## Strain-gradient rule for the second-order response of silicon

A silicon guide occupies $-h/2\le y\le h/2$, with $y$ pointing upward. Its cladding is symmetric, and the silicon has the same strain at its top and bottom faces. Strain is written $\eta_{lm}$, and $\eta_{lm}$ depends on $y$ alone. The second-order susceptibility is defined by

$$P_i=\epsilon_0\left(\chi^{(1)}_{ij}E_j+\chi^{(2)}_{ijk}E_jE_k+\dots\right),$$

with real, quasi-static fields and summation over repeated indices. The result has three parts.

1. Uniform strain gives no bulk $\chi^{(2)}$.
2. The leading bulk term is linear in the strain gradient:
$$\chi^{(2)}_{ijk}=\Gamma_{ijklmn}\,\partial_n\eta_{lm}.$$
3. For fixed field directions and constant coupling, let $\gamma_{lm}$ be the component of $\Gamma$ that multiplies $d\eta_{lm}/dy$. The unweighted average over the height is
$$\langle\chi^{(2)}\rangle=\gamma_{lm}\,\frac{\eta_{lm}(h/2)-\eta_{lm}(-h/2)}{h}.$$

Equal strain at the two faces therefore gives $\langle\chi^{(2)}\rangle=0$, whatever the strain does in between.

### First derivation: inversion symmetry and integration

**Uniform strain.** The diamond structure consists of two identical Bravais lattices of silicon atoms, displaced from each other. A homogeneous deformation turns them into two identical deformed lattices, possibly with an additional relative shift. Inversion about the midpoint between an atom of one lattice and an atom of the other exchanges the two lattices. The uniformly strained crystal thus retains inversion centres.

Under inversion, $\mathbf P\to-\mathbf P$ and $\mathbf E\to-\mathbf E$. The product $E_jE_k$ is unchanged, so $\chi^{(2)}_{ijk}\to-\chi^{(2)}_{ijk}$. A crystal that is mapped onto itself must also have the same $\chi^{(2)}$ before and after. Hence $\chi^{(2)}_{ijk}=-\chi^{(2)}_{ijk}=0$. No expansion in strain was made, so this part holds to every order in a uniform strain.

**Strain gradient.** Let the local response be a smooth function of the strain and its first gradient $g_{lmn}=\partial_n\eta_{lm}$:

$$\chi^{(2)}_{ijk}=X_{ijk}(\eta,g).$$

Inversion about the point considered, taken as the origin, replaces a displacement field $\mathbf u(\mathbf r)$ by $-\mathbf u(-\mathbf r)$. One derivative of this field restores the sign, and a second derivative reverses it. At the origin, therefore,

$$\eta_{lm}\to\eta_{lm},\qquad g_{lmn}\to-g_{lmn}.$$

The undeformed crystal is mapped onto itself, so the same function $X$ describes the inverted arrangement. Together with the sign change of $\chi^{(2)}$ this gives

$$X_{ijk}(\eta,-g)=-X_{ijk}(\eta,g).$$

The Taylor series of $X$ contains odd powers of $g$ alone. Its term of first order in the deformation is

$$\chi^{(2)}_{ijk}=\Gamma_{ijklmn}\,g_{lmn},\qquad
\Gamma_{ijklmn}=\left.\frac{\partial X_{ijk}}{\partial g_{lmn}}\right|_{\eta=0,\,g=0}.$$

Terms such as $\eta g$ are of second order in the deformation and are dropped.

**Average.** Since the strain depends on $y$ alone, the fixed field directions reduce the response to $\chi^{(2)}(y)=\gamma_{lm}\,d\eta_{lm}/dy$. With constant $\gamma_{lm}$ and strain that is continuous and piecewise differentiable inside the silicon,

$$\langle\chi^{(2)}\rangle=\frac1h\int_{-h/2}^{h/2}\gamma_{lm}\frac{d\eta_{lm}}{dy}\,dy
=\gamma_{lm}\frac{\eta_{lm}(h/2)-\eta_{lm}(-h/2)}{h}.$$

This completes the first derivation.

### Second derivation: an anharmonic chain

The second route calculates the response of a model chain from its force balance. It makes no use of the transformation of a susceptibility tensor.

**Force balance in one cell.** The chain runs along $y$ and has $N$ identical cells with unstrained spacing $a$, so $h=Na$. Each cell holds a charge $q$ that can move by $u$ from the cell centre. A spring of constant $K$ binds it to the centre. A pair energy $\varphi(r)$ couples it to the centres of the two neighbouring cells. The bonds below and above cell $n$ have lengths

$$\ell_-=a(1+\eta_{n-1/2}),\qquad \ell_+=a(1+\eta_{n+1/2}).$$

The energy in a field $E$ along $y$ is

$$U(u)=\tfrac12Ku^2+\varphi(\ell_-+u)+\varphi(\ell_+-u)-qEu.$$

Setting $dU/du=0$ gives

$$Ku+\varphi'(\ell_-+u)-\varphi'(\ell_+-u)=qE.$$

Define the mean length $\ell=(\ell_++\ell_-)/2$, the half difference $\delta=(\ell_+-\ell_-)/2$, and $v=u-\delta$. Then $\ell_-+u=\ell+v$ and $\ell_+-u=\ell-v$, and the force balance becomes

$$Kv+\varphi'(\ell+v)-\varphi'(\ell-v)=qE-K\delta.$$

**Inverting the force law.** The left side is odd in $v$. Its expansion is

$$\kappa v+\tfrac13k_4v^3+\dots,\qquad
\kappa=K+2\varphi''(\ell),\qquad k_4=\varphi''''(\ell).$$

For a stable cell, $\kappa>0$, and the relation can be inverted near $v=0$. With $X=qE-K\delta$ the inverse is

$$v=f(X)=\frac{X}{\kappa}-\frac{k_4X^3}{3\kappa^4}+\dots$$

Substitution confirms the cubic term: $\kappa f$ contributes $-k_4X^3/(3\kappa^3)$, and $k_4f^3/3$ contributes $+k_4X^3/(3\kappa^3)$.

**Second-order dipole.** The dipole is $p=qu=q\delta+qf(qE-K\delta)$. The coefficient of $E^2$ is

$$p_2=\frac{q^3}{2}f''(-K\delta).$$

Uniform strain makes the two bonds equal, so $\delta=0$. Because $f$ is odd, $f''(0)=0$, and $p_2$ vanishes for every mean length $\ell$ at which the cell is stable. For unequal bonds, the cubic term of $f$ gives, to first order in $\delta$,

$$p_2=\frac{q^3Kk_4}{\kappa^4}\,\delta.$$

Let $n_v$ be the number of cells per unit volume. Since $\delta=a(\eta_{n+1/2}-\eta_{n-1/2})/2$ is already linear in strain, $\kappa$ and $k_4$ may be evaluated at $\ell=a$ to this order. Dividing $n_vp_2$ by $\epsilon_0$ gives

$$\chi^{(2)}_n=\Gamma_{\rm c}\,\frac{\eta_{n+1/2}-\eta_{n-1/2}}{a},\qquad
\Gamma_{\rm c}=\frac{n_vq^3Kk_4a^2}{2\epsilon_0\kappa^4}.$$

The fraction is the strain gradient across the cell. The coupling is non-zero when $K$ and $k_4$ are both non-zero.

**Average.** All cells share the same $\Gamma_{\rm c}$. In the sum over cells, each interior bond strain appears once with a plus sign and once with a minus sign:

$$\frac1N\sum_{n=1}^{N}\chi^{(2)}_n
=\frac{\Gamma_{\rm c}}{Na}\sum_{n=1}^{N}\left(\eta_{n+1/2}-\eta_{n-1/2}\right)
=\Gamma_{\rm c}\,\frac{\eta_{N+1/2}-\eta_{1/2}}{h}.$$

The two remaining strains belong to the top and bottom bonds. This is the same rule, obtained here as a finite sum.

### The symmetrically clad guide

A model profile shows what cancels. Let one strain component vary, with coupling $\gamma$, and set $\zeta=2y/h$:

$$\eta(\zeta)=\eta_s-D(1-\zeta^2)(1+s\zeta).$$

Both faces have strain $\eta_s$, the centre has strain $\eta_s-D$, and $s$ measures the asymmetry of the interior. The height is 220 nm. The assumed parameters are $\eta_s$ = 0.10 %, $D$ = 0.08 % and $\gamma$ = 10⁻¹⁶ m²/V. The susceptibilities below belong to this model.

For $s=0$ the profile is even and its gradient is odd. The local response at the top face is $4\gamma D/h$. Applying the average rule to each half, of height $h/2$, gives $\pm2\gamma D/h$.

| Quantity for $s=0$ | $\chi^{(2)}$ (m/V) |
|---|---|
| Local value at the top face | 1.45 × 10⁻¹² |
| Average over the upper half | 7.27 × 10⁻¹³ |
| Average over the lower half | −7.27 × 10⁻¹³ |
| Average over the full height | 0 |

The zero is a cancellation between the halves, not an absence of local response. If the top strain is changed to an assumed 0.12 % while the bottom strain stays at $\eta_s$, the full average becomes 9.09 × 10⁻¹⁴ m/V.

A weighted average can differ from zero even when the face strains are equal. Take the normalised weight $w=1+\cos\pi\zeta$, whose mean over the height is 1. Since $dy\,(d\eta/dy)=d\zeta\,(d\eta/d\zeta)$,

$$\langle w\chi^{(2)}\rangle=\frac{\gamma}{h}\int_{-1}^{1}(1+\cos\pi\zeta)\frac{d\eta}{d\zeta}\,d\zeta
=-\frac{12\,\gamma Ds}{\pi^2h}.$$

The part of $d\eta/d\zeta$ that is even in $\zeta$, namely $-Ds(1-3\zeta^2)$, produces this value; the odd part integrates to zero. For an assumed $s$ = 0.25 the weighted average is −1.11 × 10⁻¹³ m/V, while the unweighted one remains zero. For $s=0$ both vanish. More generally, an even weight and an even strain profile make the integrand odd, and the weighted average is zero.

The plot below shows the local $\chi^{(2)}(y)$ of the model for $s=0$ and $s$ = 0.25, with equal face strains, $h$ = 220 nm, $D$ = 0.08 % and $\gamma$ = 10⁻¹⁶ m²/V. For $s=0$ the response is a straight line through zero at the centre, so the two halves cancel. The asymmetric profile lowers the response near the centre and raises it near both faces; its unweighted average stays zero, but the weight $w$ favours the lowered centre and makes the weighted average negative.

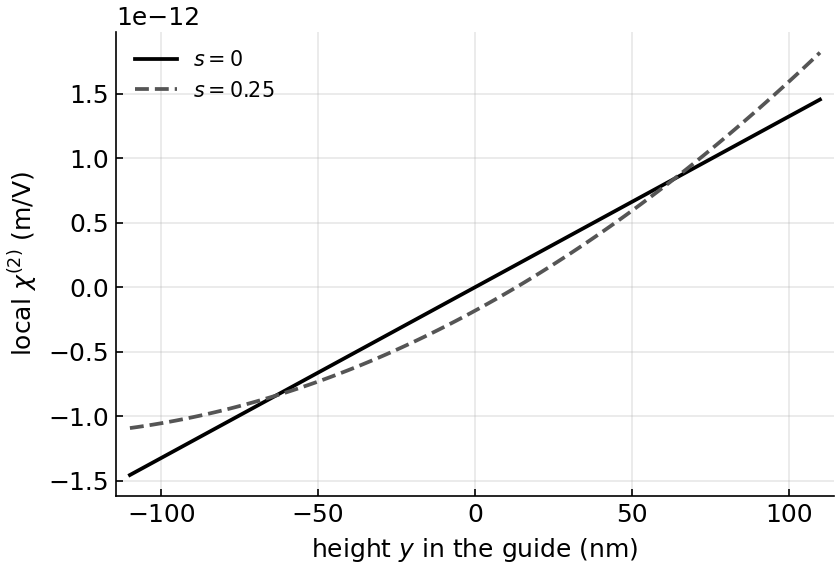

### What each route assumes

**Symmetry route**

- The undeformed crystal has inversion symmetry, and no static field or magnetisation removes it.
- The bulk response is local and depends smoothly on strain and its first gradient. Interface contributions are excluded.
- Terms beyond first order in the deformation are dropped.
- The coupling is constant over the height, and the strain is continuous and piecewise differentiable within the silicon.
- The strain depends on $y$ alone. If it also varies across a rectangular guide of width $b$, the same integration gives the difference of width-averaged top and bottom strains, divided by $h$. Lateral gradients add their own couplings times the difference of height-averaged sidewall strains, divided by $b$.

This route admits every tensor component that the crystal symmetry allows, but it does not supply the value of $\Gamma$.

**Chain route**

- The cells are identical, and each responds to its two adjacent bonds through a smooth pair energy. The end cells obey the same force law as the interior cells.
- The charge follows the field quasi-statically, and the field acting on it equals the macroscopic field.
- The equilibrium is stable, and the response is retained to first order in strain.
- Strain, field and displacement all lie along one axis.

This route supplies an explicit coupling for the model chain, but not the coupling tensor of silicon. It requires no differentiable strain profile, because the average follows from the bond strains themselves.